Dear colleague,

**Problem.** Silica spheres from a polishing slurry, of diameter $\sigma=$ 200 nm, sit in a groove so narrow that their centres stay on one line and they cannot pass each other. The groove has length $L=$ 2 mm, holds $N=$ 3000 spheres and is at $T=$ 298 K. Dissolved polymer is represented by an assumed, pairwise additive depletion attraction

$$w(x)=-\varepsilon\left(1-\frac{|x|}{R}\right)\quad(|x|<R),\qquad w=0\quad(|x|\ge R),$$

with assumed strength $\varepsilon=$ 1.6 $kT$ and assumed range $R=$ 1000 nm between centres. The range exceeds the diameter. The formula is continued inside the hard core, $|x|<\sigma$, as a convention that fixes the integral of $w$.

Replace $w(x)$ by the Kac family $\gamma w(\gamma x)$, and let $\gamma\to0$ after $L\to\infty$ at fixed $\rho=N/L$. Does the model suspension separate in this limit? If so, find the two densities, the length of groove each phase fills, and the line pressure $p$ (a force) that follows from the colloids' effective potential.

**Solution**

*1. Hard rods.* Let $f$ be the Helmholtz free energy per length and $\Lambda$ the thermal wavelength. Ordering the centres and subtracting the cores gives the partition function

$$Z_0(N,L)=\frac{[L-(N-1)\sigma]^N}{N!\,\Lambda^N},$$

so that, for $L\to\infty$,

$$f_0=\rho kT\left[\ln\frac{\rho\Lambda}{1-\rho\sigma}-1\right].$$

*2. Upper bound.* The integral of $\gamma w(\gamma x)$ does not depend on $\gamma$. Define

$$a=-\frac12\int_{-\infty}^{\infty}w\,dx=\frac{\varepsilon R}{2}.$$

The Gibbs–Bogoliubov inequality with hard rods as reference gives

$$f\le f_0+\frac{\rho^2}{2}\int g_0(x)\,\gamma w(\gamma x)\,dx .$$

For $\rho\sigma<1$ the hard-rod pair function $g_0$ tends to 1 at large $|x|$, so the right side tends to $f_0-a\rho^2$ as $\gamma\to0$. After the thermodynamic limit $f$ is convex in $\rho$. Hence its limit lies on or below the convex envelope of $f_0-a\rho^2$.

*3. Lower bound.* Cut the groove into cells of length $\ell$ with $N_i=\rho_i\ell$ centres each, and drop the hard-core repulsion between different cells. This can only raise the partition function. Let $w_{ij}\ge0$ be the greatest depth of the attraction between points of cells $i$ and $j$. With $N_iN_j\le(N_i^2+N_j^2)/2$, the attractive energy obeys

$$U\ge-\frac12\sum_{ij}w_{ij}N_iN_j\ge-\frac12\sum_iN_i^2\sum_jw_{ij}.$$

Put $m=R/(\gamma\ell)$. Cells $n\ge1$ places apart have depth at most $\gamma\varepsilon\max[0,\,1-(n-1)/m]$. Comparing the sum with an integral gives

$$\sum_jw_{ij}\le\gamma\varepsilon(m+3)=\frac{2a}{\ell}\left(1+\frac3m\right).$$

Each $N_i$ takes at most $\ell/\sigma+2$ values. With $f_\ell=-(kT/\ell)\ln Z_0(N_i,\ell)$, therefore,

$$f\ge\mathrm{CE}\left[f_\ell-\left(1+\frac3m\right)a\rho^2\right]-\frac{kT}{\ell}\ln\left(\frac{\ell}{\sigma}+2\right),$$

where CE denotes the convex envelope. Let $\gamma\to0$, so $m\to\infty$, and then $\ell\to\infty$. The two bounds meet:

$$\boxed{f=\mathrm{CE}\left[f_0-a\rho^2\right]}$$

This is the Lebowitz–Penrose theorem for your groove. Where the envelope coincides with the function, $p=\rho f'-f$ gives

$$p=\frac{\rho kT}{1-\rho\sigma}-a\rho^2 .$$

Elsewhere the envelope is a common tangent, which is the Maxwell construction.

*4. Does it separate?* With $\eta=\rho\sigma$, the function is concave where $2a\,\eta(1-\eta)^2>\sigma kT$. The maximum of $\eta(1-\eta)^2$ is $4/27$, at $\eta=1/3$, so separation requires

$$\kappa=\frac{a}{\sigma kT}>\frac{27}{8}.$$

Here $\varepsilon=$ 6.58 × 10⁻²¹ J and $a=$ 3.29 × 10⁻²⁷ J m, so $\kappa=$ 4. The condition is met.

*5. Common tangent.* Let $x_\pm=\eta_\pm/(1-\eta_\pm)$ for the dense (+) and dilute (−) phases. Equal pressure and equal chemical potential read

$$x_+-x_-=\kappa(\eta_+^2-\eta_-^2),$$
$$\ln\frac{x_+}{x_-}+x_+-x_-=2\kappa(\eta_+-\eta_-).$$

Set $x_\pm=q\,e^{\pm y}$. Eliminating $\kappa$, then using the first equation, gives

$$q=\frac{y\cosh y-\sinh y}{\sinh y\cosh y-y},\qquad \kappa=\frac{(1+2q\cosh y+q^2)^2}{2q(\cosh y+q)}.$$

The root is $y=$ 1.302, with $q=$ 0.4216. From $\rho_\pm=x_\pm/[\sigma(1+x_\pm)]$:

| Phase | $\rho\sigma$ | $\rho$ in mm⁻¹ |
|---|---|---|
| dilute | 0.103 | 514 |
| dense | 0.608 | 3040 |

Your mean density, $\rho=$ 1500 mm⁻¹, lies between them, so the model separates.

*6. Lengths and pressure.* Conservation of spheres gives the dense length

$$L_+=L\,\frac{\rho-\rho_-}{\rho_+-\rho_-}=\text{0.781 mm},$$

which leaves 1.22 mm for the dilute phase. Inserting either density in the pressure formula gives $p=$ 1.49 × 10⁻¹⁵ N.

The plot below shows the line pressure, in units of $kT/\sigma$, against density at fixed $\kappa=$ 4, both from the pressure formula alone and with the common tangent. The formula gives a loop, which the Maxwell construction replaces by a plateau at $p\sigma/kT=$ 0.0723 between the dilute and dense phases. Your mean density, $\rho\sigma=$ 0.300, lies on this plateau, where the formula's pressure falls with increasing density.

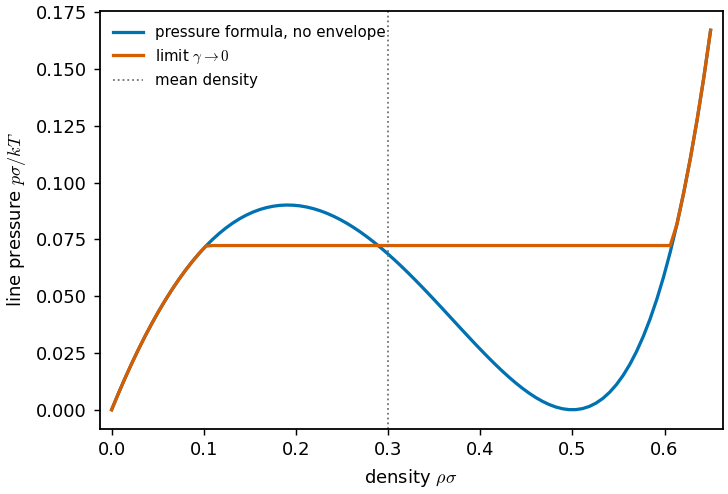

These values belong to the limit $\gamma\to0$. At each $\gamma>0$ the particles have hard cores and finite-range forces on a line, and van Hove's theorem then excludes a phase transition. The order of limits, $L\to\infty$ before $\gamma\to0$, is therefore part of the answer.